\section*{B-spline charge assignment and the aliasing sum}

\subsection*{Question}

A neutral point-charge model of a gate-oxide melt fills a periodic cube of assumed side $L=3.2$~nm. Its charges $q_j$ at $\mathbf r_j$ are assigned with order $P=2$ (cloud-in-cell) to a mesh of $M^3$ points, with $M=32$ and spacing $h=L/M=0.100$~nm. The positions are assumed independent and uniformly distributed. The density mode $\mathbf k=2\pi\mathbf n/L$ with $\mathbf n=(3,0,0)$ is recovered from the mesh. In which direction, and by what factor, does its root-mean-square relative error $\varepsilon$ change under each of these changes?

\begin{enumerate}
\item[(a)] $M$ is doubled.
\item[(b)] $P$ is raised to 3.
\item[(c)] $P$ is lowered to 1.
\item[(d)] The mode is turned to $\mathbf n=(2,2,1)$, of equal length.
\item[(e)] The mode is moved to the zone boundary, $\mathbf n=(M/2,0,0)$.
\item[(f)] The charges screen one another.
\end{enumerate}

\subsection*{Assignment and aliases}

Let $W_1(x)=1$ for $|x|<h/2$ and zero otherwise, and
\begin{equation}
W_{P+1}(x)=\frac1h\int W_P(x-y)\,W_1(y)\,dy .
\end{equation}
With $W(\mathbf r)=\prod_\alpha W_P(r_\alpha)$, $\alpha=x,y,z$, mesh point $\mathbf R$ receives $Q_{\mathbf R}=\sum_j q_jW(\mathbf R-\mathbf r_j)$, periodic images included. The convolution theorem gives
\begin{equation}
U(\mathbf k)=\frac1{h^3}\int W(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r
=\prod_\alpha\left(\frac{\sin\theta_\alpha}{\theta_\alpha}\right)^{P},
\qquad \theta_\alpha=\frac{k_\alpha h}{2}.
\end{equation}
Define $\rho(\mathbf k)=\sum_jq_je^{-i\mathbf k\cdot\mathbf r_j}$ and $\rho_M(\mathbf k)=\sum_{\mathbf R}Q_{\mathbf R}e^{-i\mathbf k\cdot\mathbf R}$, both summed over one cube. Poisson's formula for the infinite mesh, $\sum_{\mathbf R}\delta(\mathbf r-\mathbf R)=h^{-3}\sum_{\mathbf m}e^{-2\pi i\mathbf m\cdot\mathbf r/h}$ with integer vectors $\mathbf m$, yields
\begin{equation}
\rho_M(\mathbf k)=\sum_{\mathbf m}U(\mathbf k_{\mathbf m})\,\rho(\mathbf k_{\mathbf m}),
\qquad \mathbf k_{\mathbf m}=\mathbf k+\frac{2\pi\mathbf m}{h}.
\end{equation}
For $P=1$ the sum is taken symmetrically, with no charge on a box edge. The terms $\mathbf m\ne0$ are the aliases.

Take $\mathbf k\ne0$ with $|\theta_\alpha|\le\pi/2$, and estimate $\rho$ by $\rho_M/U$. In a translation-invariant ensemble different modes are uncorrelated. With $C(\mathbf k)=\langle|\rho(\mathbf k)|^2\rangle$,
\begin{equation}\label{eq:err}
\varepsilon^2\equiv\frac{\langle|\rho_M/U-\rho|^2\rangle}{C(\mathbf k)}
=\sum_{\mathbf m\ne0}\frac{U^2(\mathbf k_{\mathbf m})\,C(\mathbf k_{\mathbf m})}{U^2(\mathbf k)\,C(\mathbf k)} .
\end{equation}

\subsection*{The aliasing sum}

Independent uniform positions give a constant $C=C_0=\sum_jq_j^2$, so the sum over all $\mathbf m$ factorises. Per dimension, with $s=\sin\theta$,
\begin{equation}
S_P=\sum_mU^2(k_m)=s^{2P}T_P,\qquad T_P=\sum_m(\theta+\pi m)^{-2P}.
\end{equation}
Differentiating $\cot\theta=\sum_m(\theta+\pi m)^{-1}$, summed symmetrically, gives $T_1=1/s^2$. Two derivatives of $T_P$ give $T_{P+1}=T_P''/[2P(2P+1)]$. Hence
\begin{equation}\label{eq:S}
S_1=1,\qquad S_2=1-\tfrac23s^2,\qquad S_3=1-s^2+\tfrac2{15}s^4 .
\end{equation}
Writing $\nu=\theta/\pi$, so that $\nu_\alpha=n_\alpha/M$,
\begin{equation}\label{eq:A}
\varepsilon^2=\prod_\alpha A_P(\theta_\alpha)-1,\qquad
A_P=\left(\frac{\theta}{s}\right)^{2P}S_P
=1+\sum_{m\ne0}\left(\frac{\nu}{\nu+m}\right)^{2P},
\end{equation}
with $A_P(0)=1$. To leading order in the $\nu_\alpha$, with $\zeta$ the Riemann zeta function,
\begin{equation}\label{eq:lead}
\varepsilon\simeq\Big[2\zeta(2P)\sum_\alpha\nu_\alpha^{2P}\Big]^{1/2}.
\end{equation}
For the reference case, $\nu=3/M$, this estimate is $\tilde\varepsilon_0=1.29$\,\%.

\subsection*{Prediction by reasoning}

For $0<\nu<1/2$ each ratio $|\nu/(\nu+m)|$ in \eqref{eq:A} is below one and increases with $\nu$. The error therefore rises with $\nu$ and falls with $P$.

\begin{enumerate}
\item[(a)] $\nu$ is halved. The error falls, by \eqref{eq:lead} to $1/4$ of its value.
\item[(b)] Each alias amplitude gains a factor $|\nu/(\nu+m)|$. The error falls, with factor $\nu\sqrt{\zeta(6)/\zeta(4)}$.
\item[(c)] Each alias amplitude loses that factor. The error rises, with factor $\nu^{-1}\sqrt{\zeta(2)/\zeta(4)}$.
\item[(d)] $\sum_\alpha n_\alpha^4$ drops from 81 to 33. The error falls, with factor $\sqrt{33/81}$.
\item[(e)] At $\nu=1/2$ the alias $m=-1$ weighs as much as the signal, so $\varepsilon>1$ for every $P$. Keeping this one alias predicts a rise with factor $1/\tilde\varepsilon_0$.
\item[(f)] Assume the spectrum $C=C_0k^2/(k^2+\kappa^2)$ with $\kappa=10$~nm$^{-1}$; the mode has $k=5.89$~nm$^{-1}$. Since $C$ increases with $k$ and every alias has a larger wave number than the signal, \eqref{eq:err} rises. Replacing $C(\mathbf k_{\mathbf m})$ by $C_0$ gives the factor $\sqrt{1+\kappa^2/k^2}$, an upper bound.
\end{enumerate}

\subsection*{Calculation}

Equations \eqref{eq:S} and \eqref{eq:A} give the reference error $\varepsilon_0=1.35$\,\% and cases (a)--(e); in (e), $\varepsilon^2=\pi^4/48-1$. For (f), put $b=\kappa h/2$ and $\theta_m=\theta+\pi m$. The terms of \eqref{eq:err} become $\theta^2(\theta^2+b^2)/[\theta_m^2(\theta_m^2+b^2)]$. Partial fractions and $\sum_m(\theta_m^2+b^2)^{-1}=b^{-1}\operatorname{Im}\cot(\theta-ib)$ give
\begin{equation}
\varepsilon^2=\frac{\theta^2(\theta^2+b^2)}{b^2}
\left[\frac1{s^2}-\frac{\sinh 2b}{2b\,(\sinh^2b+s^2)}\right]-1 .
\end{equation}
The model's results are:

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $\varepsilon$ (\%) & $\varepsilon/\varepsilon_0$ predicted & $\varepsilon/\varepsilon_0$ calculated\\
\hline
(a) doubled $M$ & 0.327 & 0.250 & 0.242\\
(b) $P=3$ & 0.128 & 0.0909 & 0.0953\\
(c) $P=1$ & 17.2 & 13.1 & 12.7\\
(d) turned mode & 0.840 & 0.638 & 0.624\\
(e) zone boundary & 101 & 77.3 & 75.3\\
(f) screening & 2.62 & 1.97 & 1.95\\
\hline
\end{tabular}
\end{center}

All six predicted directions hold. The calculated factor departs most from the prediction in (b), by 4.8\,\%. For a mode along an axis, expanding the pairs $\pm m$ in \eqref{eq:A} one order further multiplies \eqref{eq:lead} by
\begin{equation}
1+\frac{P(2P+1)\,\zeta(2P+2)}{2\,\zeta(2P)}\,\nu^2 .
\end{equation}
This correction grows with $P$ and $\nu$, which puts the calculated factor above the prediction in (b) and below it in (a) and (c).

Expanding \eqref{eq:A} to leading order gives the power laws \eqref{eq:lead}, straight lines of slope $P$ on logarithmic axes, which the figure compares with the full error for a mode along an axis and unscreened charges. At the reference value $\nu=0.0938$ the two nearly coincide, and each step in $P$ lowers the error by about an order of magnitude. Toward the zone boundary, $\nu=1/2$, the full curves rise above the power laws and draw together, until the error exceeds the signal for every $P$.

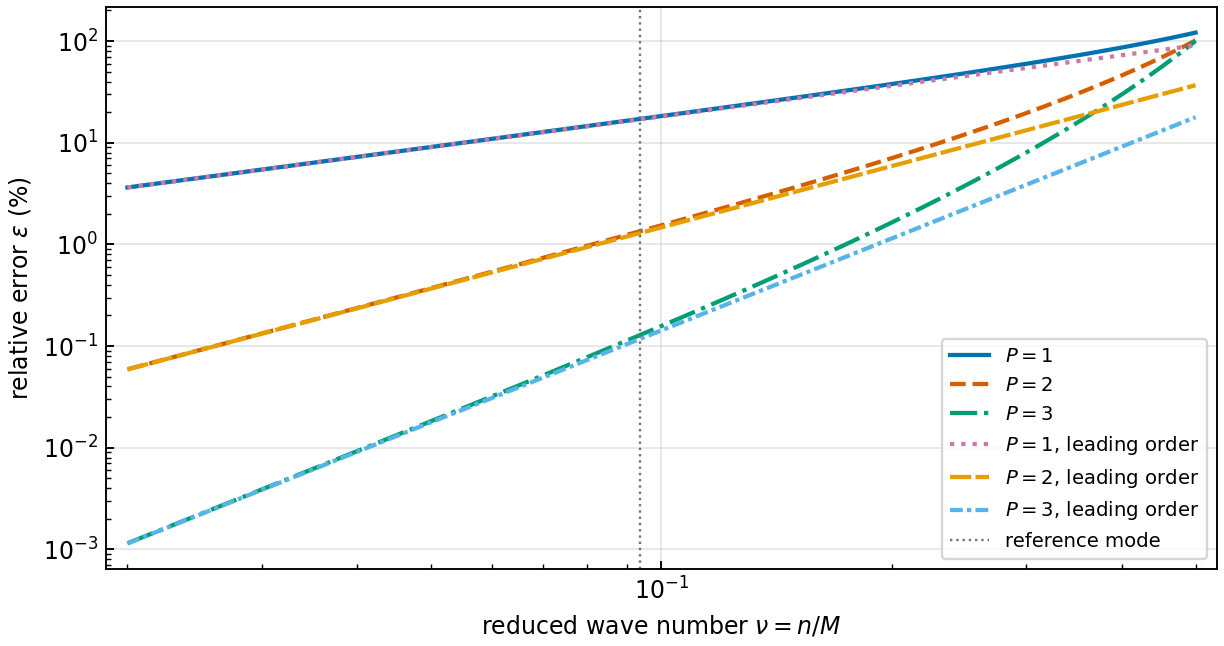

For this mode, raising $P$ to 3 reduces the error more than doubling $M$. In (f) the absolute error $\varepsilon\sqrt{C}$ falls, to 0.987 of its reference value: the relative error rises because screening weakens the signal more than its aliases.